# Throughput of a four-platen thick-copper polisher

## Problem

A polisher has four platens and one load/unload station, arranged in a ring. Five heads hang from a common carousel, so that one head stands over each platen and one over the station. Every wafer is loaded at the station, visits platens 1, 2, 3 and 4 in turn, and returns to the station, where it is exchanged for the next wafer.

All heads move together by one position. A move starts when the slowest occupied position has finished. The indexing time $x$ runs from the end of work at that position to the start of work at the next positions, and it is the same for every move.

Platens 1 to 3 remove a thick copper film, and platen 4 removes the barrier layer beneath it. The process plan allows no copper removal on platen 4 and no barrier removal on platens 1 to 3. In the model, copper is removed at one constant rate $k$ on each of the first three platens, with an assumed value of 20 nm/s. The polish time on such a platen is therefore the thickness removed there divided by $k$.

| Quantity | Symbol | Value |
|---|---|---|
| Copper removed on platen 1 | $h_1$ | 3000 nm |
| Copper removed on platen 2 | $h_2$ | 2200 nm |
| Copper removed on platen 3 | $h_3$ | 1900 nm |
| Barrier polish time on platen 4 | $t_4$ | 65 s |
| Indexing time | $x$ | 15 s |
| Time at the load/unload station | $u$ | 40 s |
| Wafers in a lot | $N$ | 25 |

The station takes the time $u$ whether it exchanges two wafers, loads one or unloads one. Polish times are the same for all wafers, and there are no stops for maintenance or faults.

Find:

1. the steady throughput with the present split of copper removal;
2. the upper bound on throughput for the same total polish time;
3. the best throughput that the process plan permits, and the split that gives it;
4. whether faster indexing alone could match that improvement;
5. the time to process one lot that starts and ends with an empty tool, before and after the change.

## Solution

### Step 1: Polish times

Dividing each copper thickness by the removal rate gives

- $t_1 = h_1/k =$ 3000 nm / (20 nm/s) = 150.0 s
- $t_2 = h_2/k =$ 2200 nm / (20 nm/s) = 110.0 s
- $t_3 = h_3/k =$ 1900 nm / (20 nm/s) = 95.0 s

The total copper time is

$$T_{\mathrm{Cu}} = t_1+t_2+t_3 = \frac{h_1+h_2+h_3}{k}.$$

Its value is 355.0 s. Because $k$ is the same on the three platens, moving copper removal from one of them to another leaves $T_{\mathrm{Cu}}$ unchanged. Adding the barrier step gives the total polish time $T = T_{\mathrm{Cu}} + t_4 =$ 420.0 s.

### Step 2: From the slowest step to the throughput

In steady operation every head carries a wafer. Between two moves the carousel must wait for the longest of the times $t_1,\dots,t_4$ and $u$. Call the longest polish time $t_{\max}$. Here $u$ is shorter than $t_{\max}$, so the station does not set the pace. The time from the start of one working period to the start of the next is

$$C = t_{\max} + x.$$

Each such cycle brings one finished wafer to the station. The steady throughput is therefore

$$r = \frac{1}{C} = \frac{1}{t_{\max}+x}.$$

Platen 1 has the longest polish time, so

$C =$ 150.0 s + 15 s = 165.0 s.

With 3600 s in an hour, this is

$r =$ (3600 s/h) / (165.0 s per wafer) = **21.8 wafers per hour**.

### Step 3: The bound for a fixed total polish time

Let the number of platens be $P$, here 4. Compare $P$ times the longest polish time with the sum of all polish times:

$$P\,t_{\max} - T = \sum_{i=1}^{P}\left(t_{\max}-t_i\right) \ge 0.$$

No term on the right is negative, because no polish time exceeds the longest one. Dividing by $P$ gives $t_{\max} \ge T/P$. Adding $x$ and taking the reciprocal of these positive times gives

$$r \le r_{\mathrm b} = \frac{1}{T/P + x}.$$

The sum vanishes if and only if each term vanishes, that is, if all polish times equal $T/P$. The bound is thus reached exactly when the steps are balanced, provided that the station keeps up, $u \le T/P$. The data meet this condition, since $T/P =$ 105.0 s and $u =$ 40 s.

The shortest conceivable cycle for this total polish time is

$C_{\mathrm b} =$ 105.0 s + 15 s = 120.0 s,

and the bound is $r_{\mathrm b} =$ **30.0 wafers per hour**.

The same sum shows where the present recipe loses time. The term $t_{\max}-t_i$ is the time for which platen $i$ waits in each cycle for the slowest platen.

| Platen | Polish time (s) | Waiting time per cycle (s) |
|---|---|---|
| 1 | 150.0 | 0 |
| 2 | 110.0 | 40.0 |
| 3 | 95.0 | 55.0 |
| 4 | 65.0 | 85.0 |

The average over the four platens is 45.0 s. This equals $C - C_{\mathrm b}$, the excess of the present cycle over the balanced one.

### Step 4: The best split that the process plan permits

Full balance would give platen 4 a polish time of 105.0 s. Its barrier step takes 65 s, and the plan forbids filling the difference with copper removal. The bound of Step 3 is therefore out of reach for this plan.

A tighter bound follows from applying the same argument to the three copper platens alone. The longest of their times is at least their mean, $T_{\mathrm{Cu}}/3$. The longest of all four times is also at least $t_4$. Hence

$$t_{\max} \ge \max\!\left(\frac{T_{\mathrm{Cu}}}{3},\,t_4\right).$$

Here $T_{\mathrm{Cu}}/3 =$ 118.3 s, which exceeds $t_4$. The minimum is reached if and only if the three copper times are equal. Each copper platen then removes

$$h_{\mathrm{new}} = \frac{h_1+h_2+h_3}{3},$$

which is 2367 nm. Platen 1 gives up 633 nm of removal; platen 2 takes over 167 nm and platen 3 takes over 467 nm.

The new cycle is

$C_{\mathrm{new}} =$ 118.3 s + 15 s = 133.3 s,

and the throughput becomes $r_{\mathrm{new}} =$ **27.0 wafers per hour**. The ratio $C/C_{\mathrm{new}}$ shows a gain of 23.8 % over the present recipe, with the same total copper removal and the same total polish time.

The remaining gap to the bound comes from platen 4. It waits 53.3 s per cycle while the copper platens do not wait. Spread over four platens, this is 13.3 s, which equals $C_{\mathrm{new}} - C_{\mathrm b}$.

### Step 5: Could faster indexing do the same?

Keep the present split and let the indexing time shrink to zero. The cycle then falls to $t_1 =$ 150.0 s. This is still longer than $C_{\mathrm{new}} =$ 133.3 s, which includes the full indexing time. Faster indexing alone therefore cannot match the new split.

The plot below shows the steady throughput against the indexing time $x$ for both splits, with the total copper removal and the removal rate $k =$ 20 nm/s held fixed. Even at $x = 0$ the present split reaches only 24.0 wafers per hour, which is below the horizontal line at 27.0 wafers per hour that marks the new split with the given indexing time of 15 s.

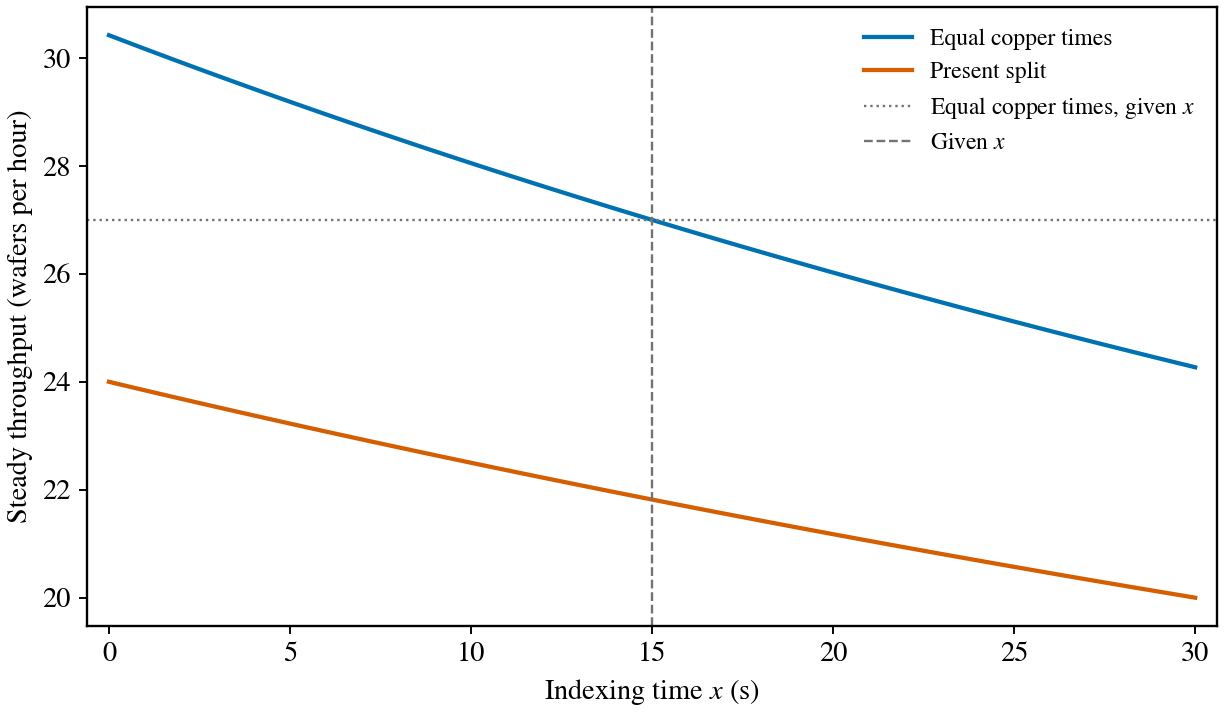

The general comparison follows by subtraction. The new split saves $t_1 - T_{\mathrm{Cu}}/3 =$ 31.7 s per cycle, whereas faster indexing can save at most $x =$ 15 s.

### Step 6: Time for one lot

A lot that enters an empty tool also needs time to fill and drain the carousel. Both recipes satisfy $t_1 \ge t_2 \ge t_3 \ge t_4 \ge u$, which makes the count direct. Number the working periods between moves from the first loading:

- Period 1 contains the first loading and lasts $u$.
- Periods 2 to $N+1$ have a wafer on platen 1 and last $t_1$ each.
- Periods $N+2$, $N+3$ and $N+4$ have the last wafer on platens 2, 3 and 4. They last $t_2$, $t_3$ and $t_4$.
- Period $N+5$ contains the last unloading and lasts $u$.

There are $N+4$ moves between these $N+5$ periods. The lot time is therefore

$$t_{\mathrm{lot}} = N t_1 + t_2+t_3+t_4+2u+(N+4)x.$$

Collecting the terms proportional to $N$ gives

$$t_{\mathrm{lot}} = N(t_1+x) + \left(t_2+t_3+t_4+2u+4x\right).$$

The second bracket does not depend on $N$. As $N$ grows, $N/t_{\mathrm{lot}}$ tends to $1/(t_1+x)$, the steady throughput of Step 2.

For a lot of 25 wafers:

| Recipe | $N(t_1+x)$ (s) | Fill and drain term (s) | Lot time (s) | Lot time (min) | Lot average (wafers per hour) |
|---|---|---|---|---|---|
| Present split | 4125.0 | 410.0 | 4535.0 | 75.6 | 19.8 |
| Equal copper times | 3333.3 | 441.7 | 3775.0 | 62.9 | 23.8 |

The new split shortens the lot by 760.0 s, or 12.7 min.

## Answers

| Case | Cycle (s) | Steady throughput (wafers per hour) |
|---|---|---|
| Present split | 165.0 | 21.8 |
| Equal copper times, barrier step fixed | 133.3 | 27.0 |
| Bound with all four steps balanced | 120.0 | 30.0 |

Faster indexing alone cannot match the equal copper split. The lot time falls from 75.6 min to 62.9 min. These results belong to the model with the assumed removal rate.

The formulas also rank further changes. With equal copper times, shortening the barrier step by an amount $\delta$ lowers $T/P$ by $\delta/4$ and so raises the bound, but it leaves the steady throughput as it was, because platen 4 does not set the pace. Shortening each copper step by $\delta$ shortens the cycle by the full $\delta$, as long as the copper steps remain the longest.